\section{Response of the effective width of a diffused resistor}

\textbf{Question.} A boron piezoresistor in n-type silicon is made through a mask opening of width $W=$ 10 $\mu$m and driven in for 3600 s. How do its edge correction and its unstressed resistance respond if, one at a time, (a) the drive-in time is quadrupled, (b) the source dose is doubled, (c) the opening is halved, or (d) the mobility exponent is halved?

\textbf{Model.} A thin source of fixed dose $Q$ per unit area fills the opening. The surface is then impermeable, and the diffusivity $D$ is constant and isotropic. The hole density equals the boron density $N$; background doping and junction depletion are neglected, and the substrate carries no current. The mobility is $\mu=\mu_r(N/N_r)^{-a}$ with $0<a<1$. The assumed parameters are $D=$ 10 nm$^2$/s and $a=$ 0.3.

Let $y$ point outward from a mask edge, $z$ into the silicon, and let $\lambda=2\sqrt{Dt}$, $u=y/\lambda$. For $W\gg\lambda$ the edges are independent, and near each one
\begin{equation}
N=\frac{Q}{\sqrt{\pi Dt}}\,e^{-z^2/\lambda^2}F(u),\qquad F(u)=\tfrac12\,\mathrm{erfc}(u).
\end{equation}
The conductivity $q\mu N$ is proportional to $N^{1-a}$, so depth and lateral factors separate. Integration over $z$ gives the sheet conductance far inside the strip,
\begin{equation}
G=q\mu_rN_r^{a}\left(\frac{Q}{\sqrt{\pi Dt}}\right)^{1-a}\sqrt{\frac{\pi Dt}{1-a}}\;\propto\;Q^{1-a}(Dt)^{a/2}.
\end{equation}
With a uniform field along the length $\ell$, the resistance is $R=\ell/(GW_{\mathrm{eff}})$, where $W_{\mathrm{eff}}=W+2\,\Delta W$ and
\begin{equation}
\Delta W=\lambda J(a),\qquad J(a)=\int_{-\infty}^{\infty}\left[F^{1-a}-H(-u)\right]du ,
\end{equation}
with $H$ the unit step. Because $F(-u)=1-F(u)$, the function $F-H(-u)$ is odd and $J(0)=0$. Subtracting this zero gives
\begin{equation}
J(a)=\int_{-\infty}^{\infty}\left[F^{1-a}-F\right]du>0,
\end{equation}
since $0<F<1$.

\textbf{Reasoning.}
\begin{itemize}
\item[(a)] $\lambda$ doubles, so $\Delta W$ doubles. Dilution raises the mobility, and $G$ grows by $2^{a}$. Both effects lower $R$.
\item[(b)] $Q$ is absent from $\Delta W$, so the width stays. $G$ grows by $2^{1-a}$, and $R$ falls by that factor, which is less than two.
\item[(c)] $\Delta W$ and $G$ stay. The edges keep their full contribution, so $W_{\mathrm{eff}}$ falls to more than half and $R$ less than doubles.
\item[(d)] $J''(a)=\int F^{1-a}(\ln F)^2du>0$ and $J(0)=0$. By convexity $J(a/2)<J(a)/2$: the correction falls by more than half. The change in $G$ depends on $Q$ and $N_r$, so the prediction here concerns the width.
\end{itemize}

\textbf{Calculation.} The model gives $\lambda=$ 0.379 $\mu$m and $J=$ 0.242. Primes mark values after the change.

\begin{center}
\begin{tabular}{lccc}
Case & $\Delta W'$ ($\mu$m) & $W'_{\mathrm{eff}}$ ($\mu$m) & $R'/R$\\ \hline
Initial & 0.0917 & 10.18 & 1\\
(a) time $\times4$ & 0.183 & 10.37 & 0.798\\
(b) dose $\times2$ & 0.0917 & 10.18 & 0.616\\
(c) opening $\times\frac12$ & 0.0917 & 5.183 & 1.96\\
(d) exponent $\times\frac12$ & 0.0404 & 10.08 & ---
\end{tabular}
\end{center}

In case (a) the ratio is $2^{-a}W_{\mathrm{eff}}/W'_{\mathrm{eff}}$. The wider edges alone lower $R$ by 1.77 \%, and the higher sheet conductance alone lowers it by 18.8 \%. In case (c) a resistance scaled with the mask width would double; the edge correction reduces the factor to 1.96.

The edge correction curves upward as the mobility exponent grows, so at half the initial exponent it lies below the straight line drawn through the origin and the initial value. The plot shows $\Delta W$ against $a$ for a drive-in time of 3600 s and $D=$ 10 nm$^2$/s, with the initial exponent 0.3 and its half marked. The gap between line and curve at the halved exponent is the amount by which the correction falls below half its initial value in case (d).

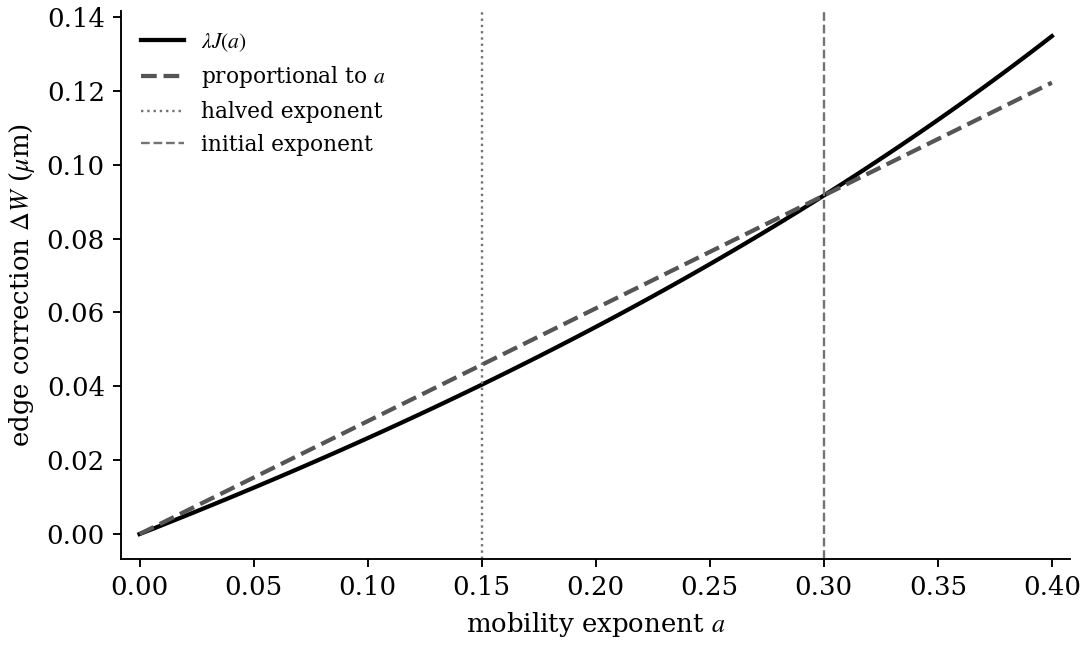

